Dear colleague,

Splitting your GaN amplifier block into $N$ similar cells at unchanged power density lowers each cell's own heating by the factor $1/\sqrt N$. The neighbours then add back a term set by their distances. For square cells on a thick die, the rise at the centre of cell $i$ is

$$\theta_i=\frac{\theta_1}{\sqrt N}+\frac{P}{2\pi kN}\sum_{j\ne i}\frac1{d_{ij}},\qquad \theta_1=\frac{2\Lambda P}{\pi k s},\qquad \Lambda=\ln(1+\sqrt2).$$

Here $P$ is the total power, $s$ the side of the undivided square block, $k$ the thermal conductivity and $d_{ij}$ the distance between cell centres. The undivided block has the centre rise $\theta_1$. Each cell has side $a=s/\sqrt N$ and carries the same flux $q=P/s^2$, hence the power $P/N$. The neighbour term is the leading order in $a/d_{ij}$.

The die is a half-space $z\ge0$ with constant, isotropic $k$. Its top face is insulated outside the cells, and rises are measured from the temperature far away.

## First derivation: adding point sources

Put a power $Q$ into one point of the surface. The field is radial, so it sends no heat through the insulated face, and all of $Q$ crosses each hemisphere of area $2\pi r^2$:

$$-k\,\frac{d\theta}{dr}\,2\pi r^2=Q\quad\Rightarrow\quad\theta=\frac{Q}{2\pi k r}.$$

The heat equation is linear, so a heated area gives the sum of such fields.

**Own heating.** At the centre of a square of side $a$, cut the area into eight equal triangles and use polar coordinates:

$$\int\frac{dA}{r}=8\int_0^{\pi/4}d\varphi\int_0^{a/(2\cos\varphi)}dr=4a\int_0^{\pi/4}\frac{d\varphi}{\cos\varphi}=4a\Lambda.$$

The cell's own rise is therefore

$$\theta_{\rm self}=\frac{q}{2\pi k}\,4a\Lambda=\frac{2\Lambda qa}{\pi k}.$$

With $a=s$ this is $\theta_1$, and with $a=s/\sqrt N$ it is $\theta_1/\sqrt N$. For any other shape, shrinking all lengths by $\sqrt N$ reduces $dA/r$ by the same factor, so the scaling does not depend on the shape.

**Neighbours.** A neighbour centred at distance $d$ contributes $q/(2\pi k)$ times the integral of $1/|\mathbf d+\mathbf u|$ over its area. Expand in $\mathbf u$, measured from its centre. The linear terms average to zero, the mean squares are $\langle u_x^2\rangle=\langle u_y^2\rangle=a^2/12$, and $\langle u_xu_y\rangle=0$. In the plane $(\partial_x^2+\partial_y^2)(1/d)=1/d^3$, so

$$\theta_{\rm nb}=\frac{P}{2\pi kN}\left[\frac1d+\frac{a^2}{24d^3}+\dots\right].$$

The first term, summed over the neighbours, completes the result.

## Second derivation: surface waves of temperature

This route starts again from $\nabla^2\theta=0$ and uses no point source. A solution that varies as $e^{i\boldsymbol\kappa\cdot\mathbf r}$ along the surface and vanishes at depth is proportional to $e^{i\boldsymbol\kappa\cdot\mathbf r-\kappa z}$. The condition $-k\,\partial\theta/\partial z=q(\mathbf r)$ at $z=0$ gives $k\kappa\hat\theta=\hat q$ for each wave, so

$$\theta(\mathbf r,z)=\frac1{4\pi^2k}\int d^2\kappa\;\frac{\hat q(\boldsymbol\kappa)}{\kappa}\,e^{i\boldsymbol\kappa\cdot\mathbf r-\kappa z},\qquad \hat q=\int q\,e^{-i\boldsymbol\kappa\cdot\mathbf r}dA.$$

A square cell centred at the origin has

$$\hat q=4q\,\frac{\sin(\kappa_xa/2)\,\sin(\kappa_ya/2)}{\kappa_x\kappa_y}.$$

**Own heating.** Set $\mathbf r=0$, $z=0$ and write $\kappa_x=\kappa\cos\varphi$, $\kappa_y=\kappa\sin\varphi$. The four quadrants contribute equally:

$$\theta_{\rm self}=\frac{4q}{\pi^2k}\int_0^{\pi/2}\frac{d\varphi}{\cos\varphi\sin\varphi}\int_0^\infty\frac{\sin(\tfrac12\kappa a\cos\varphi)\sin(\tfrac12\kappa a\sin\varphi)}{\kappa^2}\,d\kappa.$$

The inner integral has the form

$$\int_0^\infty\frac{\sin\alpha t\,\sin\beta t}{t^2}\,dt=\frac\pi2\min(\alpha,\beta),\qquad \alpha,\beta>0.$$

To see this, take $\beta<\alpha$. The derivative with respect to $\beta$ is $\int_0^\infty\sin\alpha t\cos\beta t\,dt/t=\pi/2$, and the integral vanishes at $\beta=0$. Hence

$$\theta_{\rm self}=\frac{qa}{\pi k}\int_0^{\pi/2}\frac{d\varphi}{\max(\cos\varphi,\sin\varphi)}=\frac{2qa}{\pi k}\int_0^{\pi/4}\frac{d\varphi}{\cos\varphi}=\frac{2\Lambda qa}{\pi k}.$$

Since $a=s/\sqrt N$ at fixed $q$, this is again $\theta_1/\sqrt N$.

**Neighbours.** Expand the cell's transform at small $\kappa$:

$$\hat q=\frac PN\left(1-\frac{\kappa^2a^2}{24}+\dots\right).$$

The angular integral of $e^{i\boldsymbol\kappa\cdot\mathbf d}$ is $2\pi J_0(\kappa d)$. Lipschitz's integral then gives the leading term at depth $z>0$:

$$\frac{P}{2\pi kN}\int_0^\infty J_0(\kappa d)\,e^{-\kappa z}d\kappa=\frac{P}{2\pi kN}\,\frac1{\sqrt{d^2+z^2}}.$$

In the next term the factor $-\kappa^2$ acts as the in-plane Laplacian on this field. For $z>a/\sqrt2$ the damping $e^{-\kappa z}$ allows integration term by term. The resulting multipole series converges wherever $\sqrt{d^2+z^2}>a/\sqrt2$, so analytic continuation carries it to $z=0$. There it reads $1/d+a^2/(24d^3)+\dots$, and its first term gives the stated neighbour sum.

## What each route assumes

Both routes assume steady heat flow, a half-space with constant isotropic $k$, an insulated top outside the cells, and a prescribed uniform flux in each cell. Both keep the leading order in $a/d_{ij}$ for the neighbours.

- **Point sources:** the field of one source is radial, which uses isotropy and a flat insulated face. The total is a superposition, which uses linearity.
- **Surface waves:** the die is invariant under shifts along the surface, so waves of different $\boldsymbol\kappa$ do not mix. Each wave vanishes at depth, which uses the infinite thickness.

## How far apart the cells must be

Dividing the result by $\theta_1$ gives

$$\frac{\theta_i}{\theta_1}=\frac1{\sqrt N}\left[1+\frac{a}{4\Lambda}\sum_{j\ne i}\frac1{d_{ij}}\right].$$

You approach the full factor $1/\sqrt N$ when $a\sum_j1/d_{ij}\ll4\Lambda$. This is a condition on the whole sum, and a large array makes it stricter than a comparison of one spacing with $a$.

Take a square array of pitch $p$ with an odd number $\sqrt N$ of cells per side. Measured in units of $\sqrt N\,p$, the cell centres fill a unit square, and the sum for the central cell becomes a Riemann sum of $1/r$. Its integral over that square is $4\Lambda$, so for large $N$

$$\sum_j\frac1{d_{ij}}\to\frac{4\Lambda\sqrt N}{p},\qquad \frac{\theta_i}{\theta_1}\to\frac1{\sqrt N}+\frac ap.$$

The neighbour term falls well below the cell's own term when $p\gg\sqrt N\,a=s$. The pitch must therefore be well above the side of the *original block*. A pitch well above the cell side $a$ already gives a large reduction, but not the full $1/\sqrt N$.

Some relief comes with any gap. Cut the block into square tiles and move their centres apart by a common factor above 1. Between points of different tiles, no coordinate separation shrinks and at least one grows. Every neighbour contribution $1/r$ falls, so every point of the cells is cooler than it was in the block.

## Numbers for your amplifier

Let the block dissipate 6 W over a square of side 0.3 mm, a flux of 66.7 W/mm². For GaN I use the lattice thermal conductivity 210 W/(m K) at 300 K (compiled value, Cormac Toher 2017) as the constant $k$ of the half-space. The undivided block then has a centre rise of 53.4 K.

Divide it into a 3 × 3 array of cells with side 0.1 mm. Each cell heats itself by 17.8 K. The central cell has the largest neighbour sum, $(4+2\sqrt2)/p$, and its centre rise is as follows.

| Pitch (mm) | From neighbours (K) | Total rise (K) | Total / undivided |
|---|---|---|---|
| 0.2 | 17.3 | 35.1 | 0.656 |
| 0.3 | 11.5 | 29.3 | 0.549 |
| 0.6 | 5.75 | 23.6 | 0.441 |
| 1.2 | 2.88 | 20.7 | 0.387 |

At the smallest pitch, integrating over the full areas of the eight neighbours gives 17.4 K in place of the point-source value 17.3 K. The last column tends to 1/3 as the pitch grows. At a pitch equal to the block side, the neighbours still add 0.646 times the cell's own heating.

The plot below shows the centre rise of the central cell in the 3 × 3 array against the pitch, with the total power held at 6 W and the cell side at 0.1 mm. The total falls quickly at small pitch, then only slowly approaches the cell's own heating, because the neighbour term decays as $1/p$.

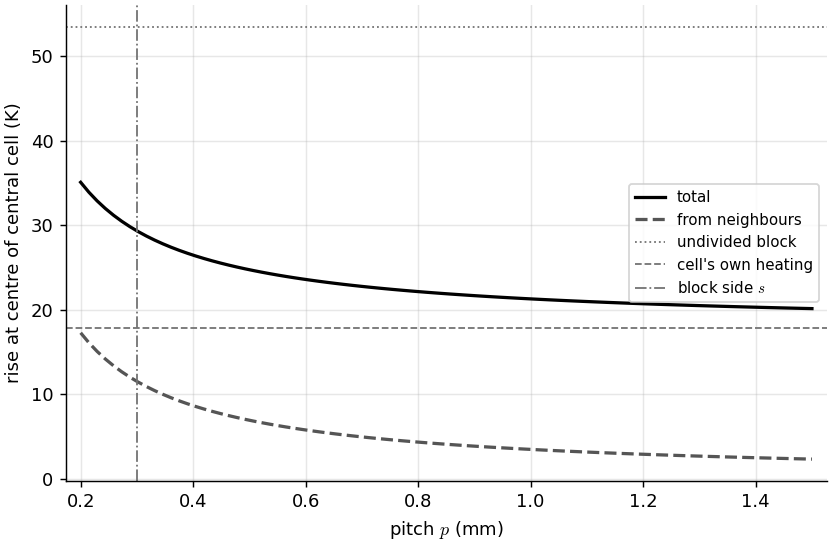

With best regards